Four thresholds from one La and one Al dipole step

Two masked dipole steps divide a wafer into four kinds of gate: untreated, La alone, Al alone, and both. The problem is to choose the two doses so that the four threshold voltages form an evenly spaced ladder.

PROBLEM

An n-channel transistor has a TiN gate on a dielectric of thickness t = 4 nm. Its uniform p-type channel has acceptor density N_A = 10¹⁷ cm⁻³, and T = 300 K. The four thresholds must be spaced by d = 100 mV, without gaps or repeats, and the lowest must lie below 300 mV. Find the two voltage shifts, the four thresholds and the two dipole doses.

Model data, all assumed:
• The effective work function of the untreated TiN gate lies at the channel's mid-gap, where the intrinsic level also lies.
• The intrinsic density is n_i = 10¹⁰ cm⁻³.
• The relative permittivities are κ_s = 12 for the channel and κ_g = 16 for the gate dielectric.
• Each dipole step adds, inside the dielectric, N pairs of charges +q and −q per unit area, in two planes parallel to the gate. The plane separations are δ_La = 0.25 nm and δ_Al = 0.2 nm.
• The La step has its positive plane on the channel side. The Al step has its positive plane on the gate side.
• Each step is either absent or present at one fixed dose. The steps are masked independently, their voltage shifts add, and they leave t, κ_g and N_A unchanged.

Conventions: q is the positive elementary charge. Gate voltage is measured against the grounded body and source. The channel is long, its acceptors are fully ionized, and its carriers are nondegenerate. Threshold means a surface potential of 2φ_F, with the semiconductor charge taken as the depletion charge. There is no oxide or interface charge apart from the dipoles.

SOLUTION

Step 1. Find the threshold without dipoles.

The Fermi level of the p-type body lies qφ_F below the intrinsic level, where

φ_F = (k_B T/q) ln(N_A/n_i)
= (25.9 mV) × 16.1
= 417 mV.

Stop and predict: the gate's work function is at mid-gap. What is the flat-band voltage?

The body's work function exceeds the mid-gap value by qφ_F. The gate's does not, so V_FB = −φ_F.

At threshold the depletion layer has width W. At depth z its field is qN_A(W − z)/(κ_s ε₀). Integrating from z = 0 to W gives the surface potential:

qN_A W²/(2κ_s ε₀) = 2φ_F,

W = √[4κ_s ε₀ φ_F/(qN_A)] = 105 nm.

The depletion charge per area has magnitude qN_A W, with N_A W = 1.05 × 10¹² cm⁻². Across the dielectric it produces the voltage

V_ox = qN_A W t/(κ_g ε₀) = 47.6 mV.

The base threshold is therefore

V₀ = V_FB + 2φ_F + V_ox = φ_F + V_ox
= 417 mV + 47.6 mV
= 464 mV.

Step 2. Find what a dipole does.

Take first a positive plane on the gate side and a negative plane on the channel side. By Gauss's law the pair adds a field qN/(κ_g ε₀) between the planes, pointing towards the channel, and no field outside them.

Stop and predict: must the gate voltage rise or fall to keep the channel at threshold?

The added field makes the gate side higher in potential by qNδ/(κ_g ε₀). The gate voltage must rise by this amount to leave the channel's state unchanged. Reversing the planes reverses the sign. Hence

s_Al = +qN_Al δ_Al/(κ_g ε₀),
s_La = −qN_La δ_La/(κ_g ε₀).

Step 3. Count the levels and space them.

Let b_i = 1 if step i is present and b_i = 0 if it is absent. For n additive steps,

V_T = V₀ + b₁s₁ + b₂s₂ + … + b_n s_n.

There are 2ⁿ choices of the bits, so there are at most 2ⁿ different thresholds for one base metal.

Stop and predict: one of our shifts is negative. Does this spoil a ladder built from d and 2d?

Start from the lowest level, which includes every negative shift and omits every positive one. Removing a negative shift or adding a positive one raises the threshold by |s_i|. The heights above the lowest level are therefore all the sums of the magnitudes |s_i|, each used once or not at all. Signs move the ladder as a whole but leave its spacings alone.

For our two steps the heights are

0, |s_La|, |s_Al|, |s_La| + |s_Al|.

For even spacing d, the smaller magnitude must be d and the larger 2d. Their sum then supplies the top height, 3d.

The same doubling works for n steps. Suppose the first m magnitudes give every height from 0 to (2ᵐ − 1)d. A further magnitude 2ᵐd copies that block to the heights from 2ᵐd to (2ᵐ⁺¹ − 1)d. The copy begins one spacing above the old top, so there is neither a gap nor a repeat. Starting from the single height 0, the magnitudes

d, 2d, 4d, …, 2ⁿ⁻¹d

give 2ⁿ evenly spaced levels with total span (2ⁿ − 1)d.

Step 4. Decide which step gets the larger shift.

Stop and predict: should La or Al carry 2d?

The lowest threshold belongs to the gate with La alone. If La carried d, that threshold would be V₀ − d = 364 mV, which is above the limit of 300 mV. If La carries 2d, it is V₀ − 2d = 264 mV, which meets the limit. Therefore

s_La = −2d = −200 mV,
s_Al = +d = +100 mV.

The thresholds, in ascending order, are:

La alone: V₀ − 2d = 264 mV
La and Al: V₀ − 2d + d = 364 mV
Neither: V₀ = 464 mV
Al alone: V₀ + d = 564 mV

The span is 3d = 300 mV, as the rule requires for n = 2.

Step 5. Turn the shifts into doses.

Solving the dipole formula for the number of pairs per area gives N = κ_g ε₀|s|/(qδ). Thus

N_La = κ_g ε₀(200 mV)/(q × 0.25 nm)
= 7.07 × 10¹³ cm⁻²,

N_Al = κ_g ε₀(100 mV)/(q × 0.2 nm)
= 4.42 × 10¹³ cm⁻².

Stop and predict: the shifts have magnitude ratio 2. Is the dose ratio also 2?

Dividing the two dose formulas gives

N_La/N_Al = 2δ_Al/δ_La = 1.60.

The binary rule fixes the voltage shifts. The doses follow the same ratio if the plane separations are equal, which they are not here.

The threshold voltage V_T of each of the four gates is plotted against the La dose, with the Al dose held at 4.42 × 10¹³ cm⁻², t = 4 nm and N_A = 10¹⁷ cm⁻³. At half the chosen La dose, the gate with both steps has the same threshold as the untreated gate, so only three levels remain. At the chosen dose of 7.07 × 10¹³ cm⁻², the four levels are spaced by 100 mV and the lowest lies below the limit of 300 mV.

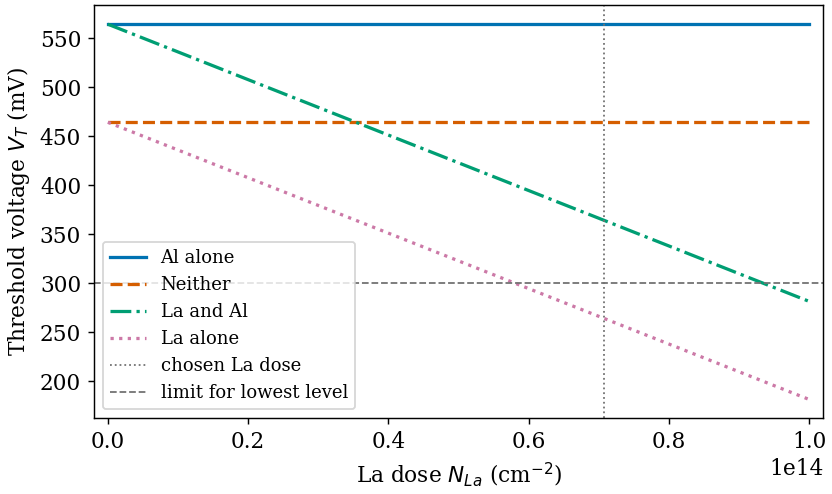

ANSWER

In this model stack, the La step needs a shift of −200 mV and a dose of 7.07 × 10¹³ cm⁻². The Al step needs +100 mV and 4.42 × 10¹³ cm⁻². The four thresholds are 264, 364, 464 and 564 mV.

CHECK YOURSELF

Suppose both steps had magnitude d, with their signs unchanged. How many different thresholds would remain?

The heights would be 0, d, d and 2d, so three thresholds would remain. The gate with both steps would share V₀ with the untreated gate, because −d + d = 0.